## Appendix: Peak lateral field in a saturated transistor channel

The largest lateral field in a saturated n-channel transistor follows from Gauss's law for a shallow box of silicon beneath the gate oxide. With the field $E_{\rm sat}$ at which the electron velocity saturates and the channel potential $V_{D\rm sat}$ at the point where this happens, the result is

$$E_m=\sqrt{E_{\rm sat}^2+\left(\frac{V_{DS}-V_{D\rm sat}}{l}\right)^2},\qquad l=\sqrt{\frac{\varepsilon_{\rm Si}\,t_{\rm ox}\,x_j}{\varepsilon_{\rm ox}}} .$$

### Premises and conventions

**Coordinates.** The axis $x$ points from the oxide interface, $x=0$, into the silicon. The axis $y$ points along the channel towards the drain, with $y=0$ at the saturation point. The source end of the channel lies at $y=-L_c$ and the drain plane at $y=\Delta L$, so the channel length is $L=L_c+\Delta L$. All quantities are uniform along the channel width $W$.

**Potential and field.** $V(y)$ is the channel potential relative to the source, with $V(-L_c)=0$ and $V(\Delta L)=V_{DS}$. The symbol $E=dV/dy\ge 0$ denotes the magnitude of the lateral field. The field vector points towards the source, so its $y$ component is $-E$.

**Box.** The box occupies $0<x<x_j$, where $x_j$ is the depth of the drain junction. It contains all mobile electrons, with charge $-Q_n(y)$ per unit gate area, and fully ionised acceptors of uniform density $N_A$, with charge $-Q_B=-qN_Ax_j$ per unit area. It contains no holes. No electric flux crosses its bottom face. The lateral field averaged over the depth of the box equals the surface value $E(y)$.

**Oxide.** The oxide has thickness $t_{\rm ox}$ and permittivity $\varepsilon_{\rm ox}$, and it holds no charge in its volume or at its interface. Its field is vertical and uniform across the thickness. The surface potential is $\phi_s+V(y)$ with constant $\phi_s$, so the voltage across the oxide is $V_{GS}-V_{FB}-\phi_s-V(y)$, where $V_{FB}$ is the flat-band voltage. The capacitance per unit area is $C_{\rm ox}=\varepsilon_{\rm ox}/t_{\rm ox}$.

**Transport.** Electrons move by drift, and the same steady current $I=WQ_nv$ passes every cross-section. Their speed is

$$v=\begin{cases}\dfrac{2v_{\rm sat}E}{E_{\rm sat}+E}, & E\le E_{\rm sat},\\ v_{\rm sat}, & E\ge E_{\rm sat}.\end{cases}$$

The two branches agree at $E=E_{\rm sat}$.

**Matching.** Between the source and the saturation point the gradual-channel approximation is used: the change of lateral flux is omitted from the charge balance. Beyond the saturation point it is kept. $V$ and $E$ are continuous at $y=0$, where $E=E_{\rm sat}$.

### Gauss's law for the box

Consider the slice of the box between $y_1$ and $y_2$. The outward electric flux has three parts:

- Through the face at $y_2$ it is $-\varepsilon_{\rm Si}E(y_2)x_jW$.
- Through the face at $y_1$ it is $+\varepsilon_{\rm Si}E(y_1)x_jW$.
- Through the top face it is $-W\int_{y_1}^{y_2}C_{\rm ox}\,[V_{GS}-V_{FB}-\phi_s-V(y)]\,dy$, because a positive oxide voltage drives flux into the silicon.

The enclosed charge is $-W\int_{y_1}^{y_2}(Q_B+Q_n)\,dy$. Equating flux and charge, dividing by $-W(y_2-y_1)$ and letting $y_2\to y_1$ gives

$$\varepsilon_{\rm Si}x_j\frac{dE}{dy}+C_{\rm ox}\,(V_{GS}-V_{FB}-\phi_s-V)=Q_B+Q_n .$$

The constant acceptor charge is absorbed in the threshold voltage $V_T=V_{FB}+\phi_s+Q_B/C_{\rm ox}$. With the overdrive $V_{GT}=V_{GS}-V_T$ the balance becomes

$$\varepsilon_{\rm Si}x_j\frac{dE}{dy}=Q_n-C_{\rm ox}(V_{GT}-V). \tag{A1}$$

### From the source to the saturation point

For $-L_c\le y\le 0$ the left side of (A1) is omitted, which leaves $Q_n=C_{\rm ox}(V_{GT}-V)$. At the saturation point $V=V_{D\rm sat}$ and $v=v_{\rm sat}$, so the current is

$$I=WC_{\rm ox}v_{\rm sat}(V_{GT}-V_{D\rm sat}). \tag{A2}$$

The same current flows at every other point of this section:

$$V_{GT}-V_{D\rm sat}=(V_{GT}-V)\frac{2E}{E_{\rm sat}+E}.$$

Solving for the field gives

$$E=E_{\rm sat}\,\frac{V_{GT}-V_{D\rm sat}}{V_{GT}+V_{D\rm sat}-2V}. \tag{A3}$$

For $V_{D\rm sat}<V_{GT}$ the denominator is positive and falls as $V$ rises to $V_{D\rm sat}$. The field therefore grows towards the drain and reaches $E_{\rm sat}$ at $y=0$. The length of the section follows from $dy=dV/E$:

$$L_c=\int_0^{V_{D\rm sat}}\frac{V_{GT}+V_{D\rm sat}-2V}{E_{\rm sat}(V_{GT}-V_{D\rm sat})}\,dV=\frac{V_{GT}V_{D\rm sat}}{E_{\rm sat}(V_{GT}-V_{D\rm sat})}.$$

Solving for the saturation potential yields

$$V_{D\rm sat}=\frac{V_{GT}E_{\rm sat}L_c}{V_{GT}+E_{\rm sat}L_c}, \tag{A4}$$

which is smaller than $V_{GT}$, as required.

### From the saturation point to the drain

For $0\le y\le\Delta L$ the electrons move at $v_{\rm sat}$. Current continuity then fixes their charge at the value given by (A2):

$$Q_n=\frac{I}{Wv_{\rm sat}}=C_{\rm ox}(V_{GT}-V_{D\rm sat}).$$

Insertion in (A1) cancels the overdrive:

$$\varepsilon_{\rm Si}x_j\frac{dE}{dy}=C_{\rm ox}(V-V_{D\rm sat}).$$

The rise of the channel potential lowers the oxide flux, while the charge in the box stays constant. The lateral flux supplies the difference. With $u=V-V_{D\rm sat}$ and $E=du/dy$,

$$\frac{d^2u}{dy^2}=\frac{u}{l^2},\qquad l^2=\frac{\varepsilon_{\rm Si}x_j}{C_{\rm ox}}=\frac{\varepsilon_{\rm Si}t_{\rm ox}x_j}{\varepsilon_{\rm ox}}. \tag{A5}$$

The general solution is $u=A\cosh(y/l)+B\sinh(y/l)$. The condition $u(0)=0$ gives $A=0$, and $u'(0)=E_{\rm sat}$ gives $B=lE_{\rm sat}$. Hence

$$V(y)=V_{D\rm sat}+lE_{\rm sat}\sinh\frac{y}{l},\qquad E(y)=E_{\rm sat}\cosh\frac{y}{l}. \tag{A6}$$

Since $\cosh(y/l)\ge1$, the field stays at or above $E_{\rm sat}$, which agrees with the velocity branch used.

### The peak field

The field in (A6) increases with $y$, and the field in (A3) does not exceed $E_{\rm sat}$. The maximum over the whole channel therefore lies at the drain plane. The identity $\cosh^2-\sinh^2=1$ eliminates the position:

$$E(y)^2=E_{\rm sat}^2+\left(\frac{V(y)-V_{D\rm sat}}{l}\right)^2 .$$

At $y=\Delta L$, where $V=V_{DS}$, this becomes

$$E_m=\sqrt{E_{\rm sat}^2+\left(\frac{V_{DS}-V_{D\rm sat}}{l}\right)^2}. \tag{A7}$$

Let $A_m=(V_{DS}-V_{D\rm sat})/l>0$. Then $E_m-A_m=E_{\rm sat}^2/(E_m+A_m)$, and since $E_m>A_m$,

$$0<E_m-A_m<\frac{E_{\rm sat}^2}{2A_m}.$$

For $A_m\gg E_{\rm sat}$ the peak field thus tends to $(V_{DS}-V_{D\rm sat})/l$. At fixed $V_{DS}-V_{D\rm sat}$ it then scales as $(t_{\rm ox}x_j)^{-1/2}$.

### Closing the equations at fixed channel length

The potential in (A6) reaches $V_{DS}$ at

$$\Delta L=l\,\operatorname{arsinh}\frac{V_{DS}-V_{D\rm sat}}{lE_{\rm sat}}. \tag{A8}$$

Because $V_{D\rm sat}$ depends on $L_c=L-\Delta L$, (A4) and (A8) are solved together. With $r=L_c/L$ the condition is $G(r)=0$, where

$$G(r)=r-1+\frac{l}{L}\operatorname{arsinh}\frac{V_{DS}-V_{D\rm sat}(r)}{lE_{\rm sat}}. \tag{A9}$$

For $0<V_{GT}<V_{DS}$, (A4) gives $V_{D\rm sat}(r)<V_{DS}$, so $G(1)>0$. At the other end, $G(0)<0$ if $l\operatorname{arsinh}[V_{DS}/(lE_{\rm sat})]<L$. The slope is

$$G'(r)=1-\frac{V_{D\rm sat}'(r)}{L\,E_m(r)},\qquad V_{D\rm sat}'(r)=\frac{V_{GT}^2E_{\rm sat}L}{(V_{GT}+E_{\rm sat}Lr)^2}\le E_{\rm sat}L,$$

where $E_m(r)$ is (A7) evaluated with $V_{D\rm sat}(r)$. Therefore $G'\ge1-E_{\rm sat}/E_m(r)>0$, and under the two stated conditions there is one root between 0 and 1.

### Numerical illustration

Consider a model n-channel silicon transistor at 300 K with a channel length of 1000 nm, a gate oxide of 20 nm, a drain voltage of 5 V and a gate overdrive of 2 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The assumed parameters are an oxide dielectric constant of 3.9, a junction depth of 200 nm and a saturation field of 4 × 10⁴ V/cm.

1. Equation (A5) gives the decay length $l$ = 110 nm.
2. Both conditions for a single root of (A9) hold. The root is $r$ = 0.686, so the gradual section is 686 nm long and the velocity-saturated section 314 nm.
3. Equation (A4) gives $V_{D\rm sat}$ = 1.16 V, which leaves 3.84 V across the velocity-saturated section.
4. Equation (A7) gives the peak field $E_m$ = 3.53 × 10⁵ V/cm.

This peak is 7.06 times the mean field $V_{DS}/L$. The simpler form $(V_{DS}-V_{D\rm sat})/l$ lies below it by 0.64 percent.

By (A6), the channel potential rises by $E_g/q$ over the last distance

$$s_g=\Delta L-l\,\operatorname{arsinh}\frac{V_{DS}-V_{D\rm sat}-E_g/q}{lE_{\rm sat}}$$

before the drain plane. With the silicon band gap $E_g$ = 1.12 eV at 300 K (compiled value, Wing 2021), $s_g$ = 37.4 nm. An electron that crosses this distance gives up electrostatic potential energy equal to the band gap. These lengths, voltages and fields belong to the model with the assumed parameters stated above.

The matching of (A3) to (A6) at the saturation point gives the lateral field along the whole channel, plotted here on a logarithmic scale for $V_{DS}$ = 5 V, $V_{GT}$ = 2 V and $L$ = 1000 nm, with the other parameters as above. The field rises from the source to $E_{\rm sat}$ at $y=0$, where it is continuous but its slope drops abruptly. It then climbs to its peak of 3.53 × 10⁵ V/cm at the drain plane.

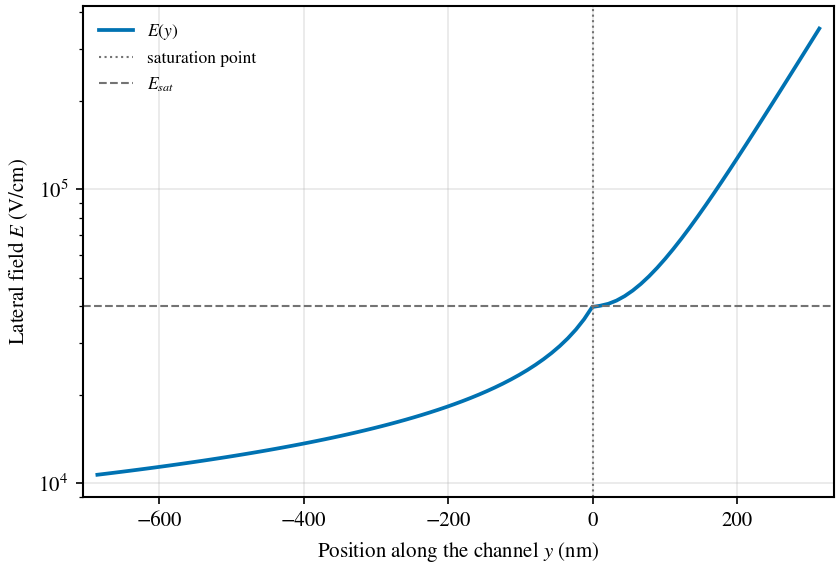

